\section*{Discrete anions between two conducting planes}

\textbf{Lecturer.} Anions of charge $q=-e$ sit in a plane at distance $x_1$ from a metal surface at $x=0$. A second conducting plane stands at $x_2>x_1$. The metal has the potential $\phi_M$, the second plane $\phi_2$, and the dielectric between them has the permittivity $\varepsilon=\varepsilon_i\varepsilon_0$. Averaged over the area, the metal carries the charge density $\sigma$ and the ion plane $\sigma_1$.

The micropotential $\phi_1$ is the potential at an ion's site due to the two planes and all other ions. The ion itself and the charge that it induces on the planes are left out. For ions spaced widely compared with $x_2$, the claim is
\begin{equation}
\phi_1-\phi_2=\frac{x_2-x_1}{x_2}\,(\phi_M-\phi_2).
\label{claim}
\end{equation}

\textbf{Student.} That can't be right. The ion plane is charged, and $\sigma_1$ doesn't appear. Gauss's law would put it there.

\textbf{Lecturer.} Then smear the ions into a uniform sheet and use Gauss's law. The field is $\sigma/\varepsilon$ between metal and sheet and $(\sigma+\sigma_1)/\varepsilon$ beyond the sheet, so
\begin{equation}
\phi_M-\phi_2=\frac{\sigma x_2+\sigma_1(x_2-x_1)}{\varepsilon}.
\label{drop}
\end{equation}
The sheet itself has the potential $\bar\phi_1-\phi_2=(\sigma+\sigma_1)(x_2-x_1)/\varepsilon$. Eliminating $\sigma$ with \eqref{drop} gives
\begin{equation}
\bar\phi_1-\phi_2=\frac{x_2-x_1}{x_2}(\phi_M-\phi_2)+\frac{\sigma_1x_1(x_2-x_1)}{\varepsilon x_2}.
\label{smeared}
\end{equation}

\textbf{Student.} So your claim drops the last term. Why may it go?

\textbf{Lecturer.} Because under the stated spacing it is the ion's own contribution, spread over the area. A model with three sites shows this.

\subsection*{Three sites}

\textbf{Lecturer.} Take three sites at the corners of an equilateral triangle, a piece of a hexagonal layer. Each has the area $A_0$ and one potential $\phi_i$. It is joined to the metal by $C_a=\varepsilon A_0/x_1$ and to the second plane by $C_b=\varepsilon A_0/(x_2-x_1)$. Each pair of sites is joined by a lateral capacitance $L$. With occupation $n_i=0$ or $1$, charge balance reads
\begin{equation}
C_a(\phi_i-\phi_M)+C_b(\phi_i-\phi_2)+L\sum_{j\neq i}(\phi_i-\phi_j)=q\,n_i .
\label{node}
\end{equation}
Write $C=C_a+C_b$. The matrix of this linear system has $C+2L$ on the diagonal and $-L$ elsewhere. Its inverse $P$ has the entries
\begin{equation}
P_{ii}=\frac{C+L}{C(C+3L)},\qquad P_{i\neq j}=\frac{L}{C(C+3L)},
\label{inverse}
\end{equation}
and each row of $P$ adds up to $1/C$. Hence
\begin{equation}
\phi_i-\phi_2=\frac{C_a}{C}(\phi_M-\phi_2)+q\sum_jP_{ij}n_j .
\label{solution}
\end{equation}

\textbf{Student.} And the micropotential?

\textbf{Lecturer.} Strike out the term $j=i$, which is the ion's own:
\begin{equation}
\phi_{1,i}-\phi_2=\frac{C_a}{C}(\phi_M-\phi_2)+\frac{qL}{C(C+3L)}\sum_{j\neq i}n_j .
\label{micro}
\end{equation}
The two capacitances give $C_a/C=(x_2-x_1)/x_2$. For $L=0$ the sum drops out, and \eqref{micro} is the claim \eqref{claim}, whatever the occupation.

\textbf{Student.} With one ion on the triangle that's trivial. There is no other ion to repel it.

\textbf{Lecturer.} Then put a second ion on the triangle. It adds $qL/[C(C+3L)]$ at the first one's site, and this vanishes at $L=0$. Each ion's field lines then end on the planes, without reaching the other site.

\textbf{Student.} And where does the smeared potential come from?

\textbf{Lecturer.} From averaging \eqref{solution} over the sites, including each ion's own term. Let $\theta$ be the occupied fraction, so $\sigma_1=\theta q/A_0$. Since the rows of $P$ add up to $1/C$, the charge contributes
\begin{equation}
\frac{\theta q}{C}=\frac{\sigma_1x_1(x_2-x_1)}{\varepsilon x_2}
\label{meanterm}
\end{equation}
for any $L$. The average is therefore \eqref{smeared}. At $L=0$ the difference is
\begin{equation}
\phi_1-\bar\phi_1=-\frac{\sigma_1x_1(x_2-x_1)}{\varepsilon x_2}.
\label{atmosphere}
\end{equation}
This is the self-atmosphere term. The average counts a charge that the ion doesn't feel as an external one.

\textbf{Student.} Give me numbers.

\textbf{Lecturer.} We use a model layer with the assumed values $x_1=0.2$ nm, $x_2=0.5$ nm and $\varepsilon_i=8$. The anions form a hexagonal array with an assumed spacing $a=1.5$ nm. One site in three is occupied, so $\theta=1/3$ and $3A_0=\sqrt3a^2/2$ is the area per ion. This gives $A_0=0.650$ nm$^2$ and $\sigma_1=-0.0822$ C/m$^2$. Let $\phi_M-\phi_2=0.3$ V.

Then \eqref{claim} gives a micropotential of 180 mV above $\phi_2$, while \eqref{smeared} gives 40.7 mV. The self-atmosphere term \eqref{atmosphere} is 139 mV. It is positive because the anions' own negative potential has been removed.

\subsection*{Repulsion at fixed metal charge}

\textbf{Student.} If $\sigma_1$ is absent from \eqref{claim}, does adsorbing more ions leave the micropotential unchanged?

\textbf{Lecturer.} It depends on what is held fixed. At fixed $\phi_M-\phi_2$ the term is absent. At fixed $\sigma$, more adsorbed charge changes $\phi_M-\phi_2$ through \eqref{drop}. Insert \eqref{drop} into \eqref{claim}:
\begin{equation}
\phi_1-\phi_2=\frac{\sigma(x_2-x_1)}{\varepsilon}
+\frac{x_2-x_1}{x_2}\,\frac{\sigma_1(x_2-x_1)}{\varepsilon}.
\label{fixed}
\end{equation}
The smeared sheet has the same expression without the factor in front of the second term. Call that factor $\lambda$. It is $1$ for the smeared sheet and
\begin{equation}
\lambda=\frac{x_2-x_1}{x_2}
\label{lambda}
\end{equation}
for discrete ions at $L=0$, here 0.600.

\textbf{Student.} What does that do to the electrode potential when I change the activity $a_s$ of the anion in solution?

\textbf{Lecturer.} Let the bulk solution have the potential $\phi_2$, and consider a large number of sites at $L=0$. At fixed plane potentials, filling a site costs $q(\phi_1-\phi_2)+q^2/(2C)$ in electrostatic energy. The second part is the same for each site and doesn't depend on $\theta$, so it goes into a constant $K$. The sites fill independently, and equilibrium with the solution requires
\begin{equation}
\ln a_s=\ln\frac{\theta}{1-\theta}+\frac{q(\phi_1-\phi_2)}{k_BT}-\ln K .
\label{isotherm}
\end{equation}
The Esin--Markov slope is the derivative of $\phi_M-\phi_2$ with respect to $\ln a_s$ at fixed $\sigma$. By \eqref{drop}, a change $d\sigma_1$ shifts $\phi_M-\phi_2$ by $(x_2-x_1)\,d\sigma_1/\varepsilon$. By \eqref{fixed}, it shifts $\phi_1-\phi_2$ by $\lambda$ times as much. Dividing the first shift by $d\ln a_s$ gives
\begin{equation}
\left(\frac{\partial(\phi_M-\phi_2)}{\partial\ln a_s}\right)_{\sigma}
=\frac{k_BT}{q}\,\frac{1}{\lambda+y},\qquad
y=\frac{k_BT\,\varepsilon}{q\sigma_1(x_2-x_1)(1-\theta)} .
\label{slope}
\end{equation}

\textbf{Student.} For an anion $q$ is negative, so the slope is negative. Does a smaller $\lambda$ lower it?

\textbf{Lecturer.} It makes the slope more negative, so its magnitude rises. The product $q\sigma_1$ is positive, and so is $y$. At $T=298.15$ K we have $y=0.111$. Using the smeared potential in \eqref{isotherm}, which means $\lambda=1$, gives −23.1 mV per unit of $\ln a_s$. The discrete value \eqref{lambda} gives −36.2 mV. When $y$ tends to zero, the ratio of the two slopes tends to $x_2/(x_2-x_1)$.

\subsection*{Imaging in the metal only}

\textbf{Student.} How much of this needs the second conductor? Suppose the countercharge in the solution is a rigid smeared sheet and can't respond to a single ion.

\textbf{Lecturer.} That is the contrasting limit. Put a uniform sheet of density $-(\sigma+\sigma_1)$ at $x_2$, let the dielectric fill the whole space outside the metal, and let $\phi_2$ be the sheet's potential. The average fields are the old ones, so \eqref{drop} stands. In the site model, the link $C_b$ is replaced by a fixed flux $(\sigma+\sigma_1)A_0$ that leaves each site. At $L=0$,
\begin{equation}
C_a(\phi_i-\phi_M)=q\,n_i-(\sigma+\sigma_1)A_0 .
\label{metalnode}
\end{equation}
Leave out the ion's own $q$ and divide by $C_a$. The micropotential relative to the metal is $-(\sigma+\sigma_1)x_1/\varepsilon$. Adding \eqref{drop} yields
\begin{equation}
\phi_1-\phi_2=\frac{\sigma(x_2-x_1)+\sigma_1(x_2-2x_1)}{\varepsilon},
\qquad \lambda_M=\frac{x_2-2x_1}{x_2-x_1}.
\label{metalonly}
\end{equation}
In our layer $\lambda_M=0.333$, against 0.600 between two conductors.

\textbf{Student.} So fewer images make a larger correction? I expected the opposite.

\textbf{Lecturer.} Compare what is removed. With the metal alone, the ion's own term spreads to $\sigma_1x_1/\varepsilon$. Between two conductors it is smaller by the factor $(x_2-x_1)/x_2$, because the second plane also takes up part of the ion's flux.

\textbf{Student.} But for $x_2<2x_1$ your $\lambda_M$ is negative. Do anions then attract each other?

\textbf{Lecturer.} No. In \eqref{metalonly} the density $\sigma$ is fixed, so the rigid sheet must change along with $\sigma_1$. The negative sign comes from the sheet's potential. The direct interaction between two ions and their images is repulsive, as the next formula shows.

\subsection*{The hexagonal array without sites}

\textbf{Student.} You set $L=0$ by decree. I want to see point charges.

\textbf{Lecturer.} Start with the metal alone. An ion at lateral distance $r$, together with its image of charge $-q$ at depth $x_1$ inside the metal, produces at our site
\begin{equation}
u_M(r)=\frac{q}{4\pi\varepsilon}\left[\frac1r-\frac1{\sqrt{r^2+4x_1^2}}\right].
\label{pairM}
\end{equation}
The bracket is positive, so two anions repel. The integral of $u_M$ over the plane is $qx_1/\varepsilon$. With one ion per area $\sqrt3a^2/2$, the smeared ions therefore give $\sigma_1x_1/\varepsilon$. Let $f_M$ be the fraction of this value that the other ions of the array supply:
\begin{equation}
f_M=\frac{\sqrt3\,a^2}{8\pi x_1}\sum_{\mathbf r\neq0}\left[\frac1r-\frac1{\sqrt{r^2+4x_1^2}}\right].
\label{fM}
\end{equation}

\textbf{Student.} And if $a$ is large?

\textbf{Lecturer.} The bracket tends to $2x_1^2/r^3$, the law for dipoles standing side by side. The sum then gives
\begin{equation}
f_M\to\frac{\sqrt3\,S}{4\pi}\,\frac{x_1}{a},\qquad
S=6\,\zeta(3/2)\sum_{k=0}^{\infty}\left[\frac1{(3k+1)^{3/2}}-\frac1{(3k+2)^{3/2}}\right],
\label{dipole}
\end{equation}
where $S$ is the sum of $(a/r)^3$ over the other lattice points, and $\zeta$ is Riemann's zeta function. Its value is 11.034. Doubling the spacing halves this limiting form.

\textbf{Student.} And with both conductors?

\textbf{Lecturer.} Expand the potential in sine functions that vanish on the two planes. In the mode $n$, the lateral equation is that of a screened line charge with decay constant $n\pi/x_2$. Its solution is the modified Bessel function $K_0$, so
\begin{equation}
u(r)=\frac{q}{\pi\varepsilon x_2}\sum_{n=1}^{\infty}\sin^2\!\left(\frac{n\pi x_1}{x_2}\right)K_0\!\left(\frac{n\pi r}{x_2}\right).
\label{pair}
\end{equation}
This is the sum over all repeated images. Its integral over the plane is $qx_1(x_2-x_1)/(\varepsilon x_2)$, which reproduces \eqref{meanterm} after multiplication by the number of ions per area. The fraction supplied by the other ions is now
\begin{equation}
f=\frac{\sqrt3\,a^2}{2\pi x_1(x_2-x_1)}\sum_{\mathbf r\neq0}\sum_{n=1}^{\infty}
\sin^2\!\left(\frac{n\pi x_1}{x_2}\right)K_0\!\left(\frac{n\pi r}{x_2}\right).
\label{f}
\end{equation}
At large argument $K_0(z)$ falls as $e^{-z}/\sqrt z$. So $f$ tends to zero as $a/x_2$ grows, exponentially apart from powers of $a$.

\textbf{Student.} How do these fractions enter $\lambda$?

\textbf{Lecturer.} The part of the smeared value that must be removed is $1-f$ or $1-f_M$. Subtracting it from the smeared potential at fixed $\sigma$ gives
\begin{equation}
\lambda=1-(1-f)\frac{x_1}{x_2},\qquad
\lambda_M=1-(1-f_M)\frac{x_1}{x_2-x_1}.
\label{general}
\end{equation}
For $f=0$ and $f_M=0$ these are the results of the site model at $L=0$. For our layer, at the spacing $a$ and at twice that spacing, the lattice sums give:

\begin{center}
\begin{tabular}{lcccc}
spacing (nm) & $f$ & $f_M$ & $\lambda$ & $\lambda_M$\\
\hline
1.5 & 0.00183 & 0.196 & 0.6007 & 0.4643\\
3.0 & 4.19 × 10⁻⁷ & 0.101 & 0.6000 & 0.4004\\
site model, $L=0$ & 0 & 0 & 0.6000 & 0.3333
\end{tabular}
\end{center}

\textbf{Student.} So the decree $L=0$ fits the two conductors better than the metal alone.

\textbf{Lecturer.} At both spacings in the table, yes. Between two conductors the neighbours' contribution falls exponentially, and \eqref{claim} is the limit of large $a/x_2$. With imaging in the metal only, the neighbours keep a contribution proportional to $x_1/a$, so $\lambda_M$ approaches its limit as a power of the spacing.

The plot below shows $f$ and $f_M$ against the spacing $a$, with $x_1=0.2$ nm and $x_2=0.5$ nm held fixed. On the logarithmic scale $f$ drops almost along a straight line, while $f_M$ decreases only slowly.

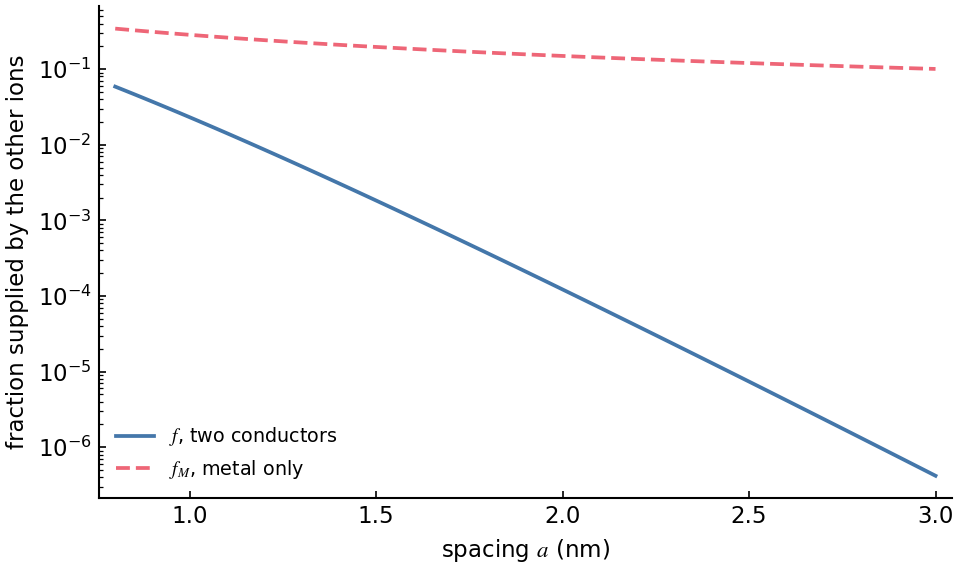

\textbf{Student.} Then my $\sigma_1$ comes back when the ions move closer together.

\textbf{Lecturer.} It comes back through $f$. At fixed $\phi_M-\phi_2$ and for any spacing of the array between two conductors,
\begin{equation}
\phi_1-\phi_2=\frac{x_2-x_1}{x_2}(\phi_M-\phi_2)+f\,\frac{\sigma_1x_1(x_2-x_1)}{\varepsilon x_2}.
\label{final}
\end{equation}
Setting $f=1$ restores the smeared sheet \eqref{smeared}, and $f=0$ gives the claim \eqref{claim}.